# Laser bandwidth limit of a single-material projection lens

**Model and conventions**

- Thin lens in vacuum, one glass of index $n(\lambda)$, fixed surfaces: $1/f=(n-1)K$ with constant $K$.
- Object and wafer planes stay fixed while the wavelength varies.
- $m$: size of the magnification. NA: image-side numerical aperture.
- $D=k_2\lambda/\mathrm{NA}^2$: permitted defocus to either side of the wafer plane, taken at the centre wavelength.
- $\delta\lambda$: largest excursion to either side of the centre. The full permitted band is $2\,\delta\lambda$.

**Limit**

Fixed $K$ gives, to first order in the wavelength change $\Delta\lambda$,

$$\Delta f=-\frac{f}{n-1}\frac{dn}{d\lambda}\,\Delta\lambda .$$

At fixed object distance $s$, $1/s+1/s'=1/f$ gives $\Delta s'=(s'/f)^2\Delta f$. With $s'=f(1+m)$,

$$\Delta s'=-\frac{f(1+m)^2}{n-1}\frac{dn}{d\lambda}\,\Delta\lambda .$$

Setting $|\Delta s'|=D$:

$$\delta\lambda=\frac{D\,(n-1)}{f(1+m)^2\,|dn/d\lambda|}
=\frac{k_2\lambda\,(n-1)}{\mathrm{NA}^2 f(1+m)^2\,|dn/d\lambda|}.$$

**Question**

A line-narrowed ArF laser at 193 nm illuminates a model silica lens with assumed $n$ = 1.5, assumed $dn/d\lambda$ = −0.0015 nm⁻¹ and assumed $k_2$ = 0.5. The starting design has $f$ = 100 mm, $m$ = 0.25 and NA = 0.6. How does $\delta\lambda$ respond to each change, made separately from this design?

- **A.** NA rises to 0.75; $f$ and $m$ stay fixed.
- **B.** $f$ falls to 50 mm; $m$ and NA stay fixed.
- **C.** $m$ rises to 1; $f$ and NA stay fixed, and both planes are reset.
- **D.** $m$ rises to 1; NA and the object-to-image distance $L$ stay fixed, and $f$ is reset.

**Prediction by reasoning**

- **A: down.** The focus shift per unit wavelength is unchanged, but the budget shrinks as $1/\mathrm{NA}^2$. So does $\delta\lambda$.
- **B: up.** The budget is unchanged, and the focus shift scales with $f$. Hence $\delta\lambda\propto1/f$.
- **C: down.** The image moves farther from the lens, which amplifies $\Delta f$ by $(1+m)^2$. Hence $\delta\lambda\propto1/(1+m)^2$.
- **D: down, more than in C.** Here $L=s+s'=f(1+m)^2/m$, so $f(1+m)^2=mL$ and $\delta\lambda\propto1/m$. The reset also lengthens $f$, which adds to the loss in C.

**Calculation**

Starting design: $D$ = 268 nm and $\delta\lambda$ = 0.572 pm, a full band of 1.14 pm.

| Change | $\delta\lambda$ (pm) | Ratio to start |
|---|---:|---:|
| A: higher NA | 0.366 | 0.640 |
| B: shorter $f$ | 1.14 | 2 |
| C: larger $m$, fixed $f$ | 0.223 | 0.391 |
| D: larger $m$, fixed $L$ | 0.143 | 0.250 |

In D, $L$ = 625 mm and the reset focal length is 156 mm. The ratio of D to C equals the old focal length divided by the new one, 0.640.

The four ratios contain neither $n$, $dn/d\lambda$ nor $k_2$: these cancel when they are held fixed. The values in picometres depend on the assumed parameters and belong to the model lens.

$\delta\lambda$ is plotted against the magnification $m$ for the model lens at NA = 0.6, once with $f$ held at 100 mm and once with $L$ held at 625 mm. Both curves start from the same design at $m$ = 0.25 and fall as $m$ rises, but the one for fixed $L$ falls faster, ending at the value of D while the other ends at that of C.

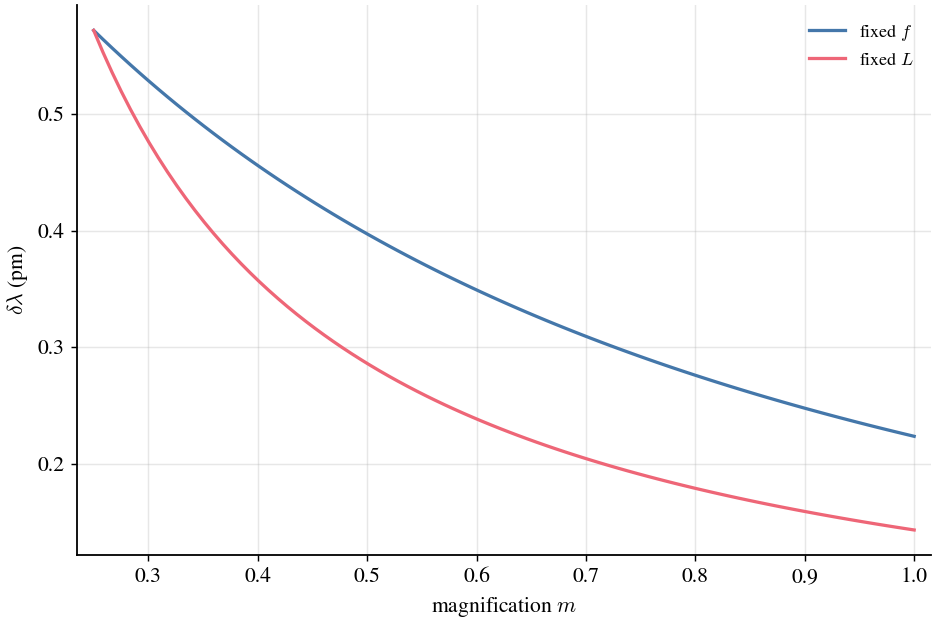

